\section*{Volume-current loss of a thin rough sidewall}

\subsection*{Statement}

A waveguide runs along $z$. Its core has index $n_1$ and height $h$ in the vertical direction $y$, and is surrounded by a cladding of index $n_2$. One sidewall, with mean position $x=x_0$ and the core on the side $x<x_0$, is displaced to $x=x_0+f(z)$. The displacement does not depend on $y$: the striations are uniform in height. The guided mode carries power $P$ and has propagation constant $\beta$. The power attenuation coefficient due to radiation from this wall is
\begin{equation}
\alpha=\frac{\omega^4 n_2\varepsilon_0\,(n_1^2-n_2^2)^2h^2|E|^2}{32\pi c^3P}
\int_0^{\pi}(1+\cos^2\theta)\,S(\beta-n_2k_0\cos\theta)\,\sin\theta\,d\theta .
\label{eq:main}
\end{equation}
Here $k_0=\omega/c=2\pi/\lambda$, with $\lambda$ the free-space wavelength, and $\theta$ is the angle between the direction of radiation and $+z$.

\paragraph{Conventions.} Physical fields are $\mathrm{Re}[\mathbf E\,e^{-i\omega t}]$, so $|E|$ is a peak amplitude in time. The guided power obeys $dP/dz=-\alpha P$. The displacement $f$ is a stationary random function of zero mean, with
\begin{equation}
\langle f(z)f(z')\rangle=R(z-z'),\qquad S(q)=\int_{-\infty}^{\infty}R(u)\,e^{iqu}\,du .
\label{eq:S}
\end{equation}

\paragraph{Premises.}
\begin{enumerate}
\item The mode field at the wall is $E\,e^{i\beta z}\hat{\mathbf y}$, uniform over the height $h$. It is transverse to the guide and parallel to the wall.
\item The displacement is small, and the source is kept to first order in $f$. Changes of the field at the upper and lower edges of the wall are omitted.
\item The scattered wave propagates as in an unbounded medium of index $n_2$. The index contrast of the guide enters the source but not this propagation.
\item The height satisfies $n_2k_0h\ll1$.
\item $R$ is absolutely integrable. The loss is evaluated on a section of length $L$ that is long compared with the correlation length and short compared with $1/\alpha$.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the equivalent current.} The displacement changes the permittivity by $\delta\varepsilon=\varepsilon_0(n_1^2-n_2^2)$ where core replaces cladding ($f>0$), and by the opposite amount where cladding replaces core ($f<0$). The additional polarization $\delta\varepsilon\,\mathbf E$ acts as a current density $\mathbf J=-i\omega\,\delta\varepsilon\,\mathbf E$. Because $f$ does not depend on $y$, the direction $\hat{\mathbf y}$ remains tangential to the displaced wall. The tangential electric field is continuous, so to first order the field in the displaced layer is the mode field at $x_0$. The integral of $\delta\varepsilon$ across the layer is $\varepsilon_0(n_1^2-n_2^2)f(z)$ for both signs of $f$. Therefore
\begin{equation}
\mathbf J=-i\omega\varepsilon_0(n_1^2-n_2^2)\,E\,f(z)\,e^{i\beta z}\,\delta(x-x_0)\,\hat{\mathbf y},
\qquad |y|<h/2 .
\label{eq:J}
\end{equation}

\paragraph{Step 2: the far field of a current.} Let $k=n_2k_0$. In the Lorenz gauge the vector potential in the uniform medium is
\begin{equation}
\mathbf A(\mathbf r)=\frac{\mu_0}{4\pi}\int\mathbf J(\mathbf r')\frac{e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,d^3r' .
\end{equation}
For $r\to\infty$ at fixed $L$, the distance is $r-\hat{\mathbf r}\cdot\mathbf r'$ in the phase and $r$ in the denominator, which gives
\begin{equation}
\mathbf A=\frac{\mu_0e^{ikr}}{4\pi r}\,\mathbf N,\qquad
\mathbf N(\hat{\mathbf r})=\int\mathbf J(\mathbf r')\,e^{-ik\hat{\mathbf r}\cdot\mathbf r'}\,d^3r' .
\end{equation}
The electric field outside the source is $\mathbf E_s=i\omega[\mathbf A+k^{-2}\nabla(\nabla\cdot\mathbf A)]$. At order $1/r$ each gradient acts as $ik\hat{\mathbf r}$, so
\begin{equation}
\mathbf E_s=i\omega\,[\mathbf A-\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf A)]=i\omega\mathbf A_\perp .
\end{equation}
The time-averaged intensity of this outgoing wave is $n_2|\mathbf E_s|^2/(2\mu_0c)$. Multiplication by $r^2$ gives the power per solid angle,
\begin{equation}
\frac{dP_{\rm rad}}{d\Omega}=\frac{\mu_0n_2\omega^2}{32\pi^2c}\,|\mathbf N_\perp|^2 .
\label{eq:dP}
\end{equation}

\paragraph{Step 3: the wall as a line of dipoles.} Write $\hat{\mathbf r}=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. Inserting \eqref{eq:J} into $\mathbf N$, the $x$ integral gives a phase factor of modulus one. The $y$ integral gives
\begin{equation}
\int_{-h/2}^{h/2}e^{-ik\hat r_yy}\,dy=h\,\frac{\sin v}{v},\qquad v=\tfrac12kh\,\hat r_y .
\label{eq:sinc}
\end{equation}
By premise 4 this is replaced by $h$. Hence
\begin{equation}
|\mathbf N_\perp|^2=\omega^2\varepsilon_0^2(n_1^2-n_2^2)^2h^2|E|^2\,|\hat{\mathbf y}_\perp|^2\,|F(q)|^2,
\label{eq:N}
\end{equation}
\begin{equation}
F(q)=\int_{-L/2}^{L/2}f(z)\,e^{iqz}\,dz,\qquad q=\beta-n_2k_0\cos\theta .
\end{equation}
The part of $\hat{\mathbf y}$ perpendicular to $\hat{\mathbf r}$ has squared length
\begin{equation}
|\hat{\mathbf y}_\perp|^2=1-\hat r_y^2=1-\sin^2\theta\sin^2\varphi .
\end{equation}

\paragraph{Step 4: the average over the roughness.} From \eqref{eq:S},
\begin{equation}
\langle|F(q)|^2\rangle=\int_{-L/2}^{L/2}\!\int_{-L/2}^{L/2}R(z-z')\,e^{iq(z-z')}\,dz\,dz'
=\int_{-L}^{L}(L-|u|)\,R(u)\,e^{iqu}\,du ,
\end{equation}
because the pairs with separation $u=z-z'$ fill a length $L-|u|$. After division by $L$, the integrand is bounded in modulus by $|R(u)|$ and tends to $R(u)e^{iqu}$. Dominated convergence then gives $\langle|F(q)|^2\rangle/L\to S(q)$.

\paragraph{Step 5: the integral over directions.} The argument $q$ does not depend on $\varphi$, so the azimuthal integral concerns the dipole factor alone:
\begin{equation}
\int_0^{2\pi}(1-\sin^2\theta\sin^2\varphi)\,d\varphi=2\pi-\pi\sin^2\theta=\pi(1+\cos^2\theta).
\label{eq:phi}
\end{equation}
Combining \eqref{eq:dP}, \eqref{eq:N}, \eqref{eq:phi} and step 4, with $\mu_0\varepsilon_0=1/c^2$, the radiated power per length is
\begin{equation}
\frac{\langle P_{\rm rad}\rangle}{L}=\frac{n_2\omega^4\varepsilon_0(n_1^2-n_2^2)^2h^2|E|^2}{32\pi c^3}
\int_0^\pi(1+\cos^2\theta)\,S(\beta-n_2k_0\cos\theta)\sin\theta\,d\theta .
\end{equation}
Energy conservation requires $\alpha=\langle P_{\rm rad}\rangle/(LP)$, which is \eqref{eq:main}. $\square$

\subsection*{Form for an exponential autocorrelation}

Define an area $A_w$ that relates the wall field to the guided power by
\begin{equation}
P=\tfrac12n_2\varepsilon_0c\,|E|^2A_w ,
\end{equation}
and take $R(u)=\sigma^2e^{-|u|/L_c}$. Then \eqref{eq:S} gives
\begin{equation}
S(q)=\frac{2\sigma^2L_c}{1+q^2L_c^2}.
\end{equation}
With $t=\cos\theta$, $a=\beta L_c$ and $b=n_2k_0L_c$, equation \eqref{eq:main} becomes
\begin{equation}
\alpha=\frac{k_0^4(n_1^2-n_2^2)^2h^2\sigma^2L_c}{8\pi A_w}\,G,\qquad
G=\int_{-1}^{1}\frac{1+t^2}{1+(a-bt)^2}\,dt .
\label{eq:exp}
\end{equation}
The substitution $s=a-bt$ turns the integral into
\begin{equation}
G=\frac1{b^3}\int_{a-b}^{a+b}\left[1+\frac{a^2+b^2-1}{1+s^2}-\frac{2as}{1+s^2}\right]ds ,
\end{equation}
and term-by-term integration yields
\begin{equation}
G=\frac{1}{b^3}\left\{2b+(a^2+b^2-1)\left[\arctan(a+b)-\arctan(a-b)\right]-a\ln\frac{1+(a+b)^2}{1+(a-b)^2}\right\}.
\label{eq:G}
\end{equation}
Since the denominator in \eqref{eq:exp} is at least 1, $G\le\int_{-1}^{1}(1+t^2)\,dt=8/3$. This bounds the loss:
\begin{equation}
\alpha\le\frac{k_0^4(n_1^2-n_2^2)^2h^2\sigma^2L_c}{3\pi A_w}.
\label{eq:bound}
\end{equation}

\subsection*{Numerical illustration: TM mode of a thin nitride strip}

Consider a model nitride strip of thickness $h=$ 50 nm at $\lambda=$ 1550 nm. Its TM mode is represented by a vertical wall field, as premise 1 requires. The assumed parameters are:
\begin{itemize}
\item core index $n_1=$ 2.0 and cladding index $n_2=$ 1.45;
\item effective index $\beta/k_0=$ 1.452;
\item wall-field area $A_w=$ 100 $\mu$m$^2$;
\item roughness amplitude $\sigma=$ 2 nm and correlation length $L_c=$ 50 nm.
\end{itemize}

These give $a=$ 0.2943 and $b=$ 0.2939, and \eqref{eq:G} yields $G=$ 2.402. Equation \eqref{eq:exp} then gives, for one sidewall, $\alpha=$ 4.65 × 10⁻⁴ m$^{-1}$. Over a path of 1000 m the corresponding attenuation, $10\,\alpha z/\ln 10$ with $z$ the path length, is 2.02 dB. The loss is 0.901 times the bound \eqref{eq:bound}.

How far can the correlation length grow before the bound ceases to be a useful estimate of the loss? The plot shows $\alpha$ for one sidewall and the bound \eqref{eq:bound} against $L_c$, with $\sigma=$ 2 nm and all other parameters of the strip held fixed. The two nearly coincide at short correlation lengths and are still close at the strip's $L_c=$ 50 nm, but at longer ones the loss levels off while the bound keeps rising in proportion to $L_c$.

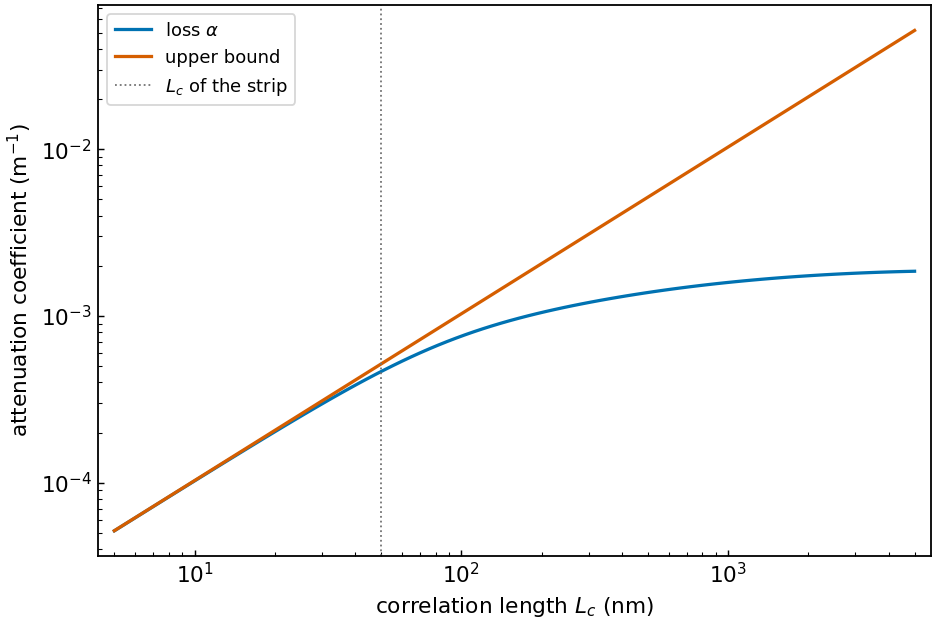

The replacement of \eqref{eq:sinc} by $h$ can be bounded for this strip. With $v_m=\tfrac12n_2k_0h=$ 0.147, the inequality $\sin v/v\ge1-v^2/6$ gives $(\sin v/v)^2\ge1-v_m^2/3$ in every direction. Retaining the factor would therefore lower $\alpha$ by at most 0.72 percent. The computed loss is that of the model defined by the assumed parameters.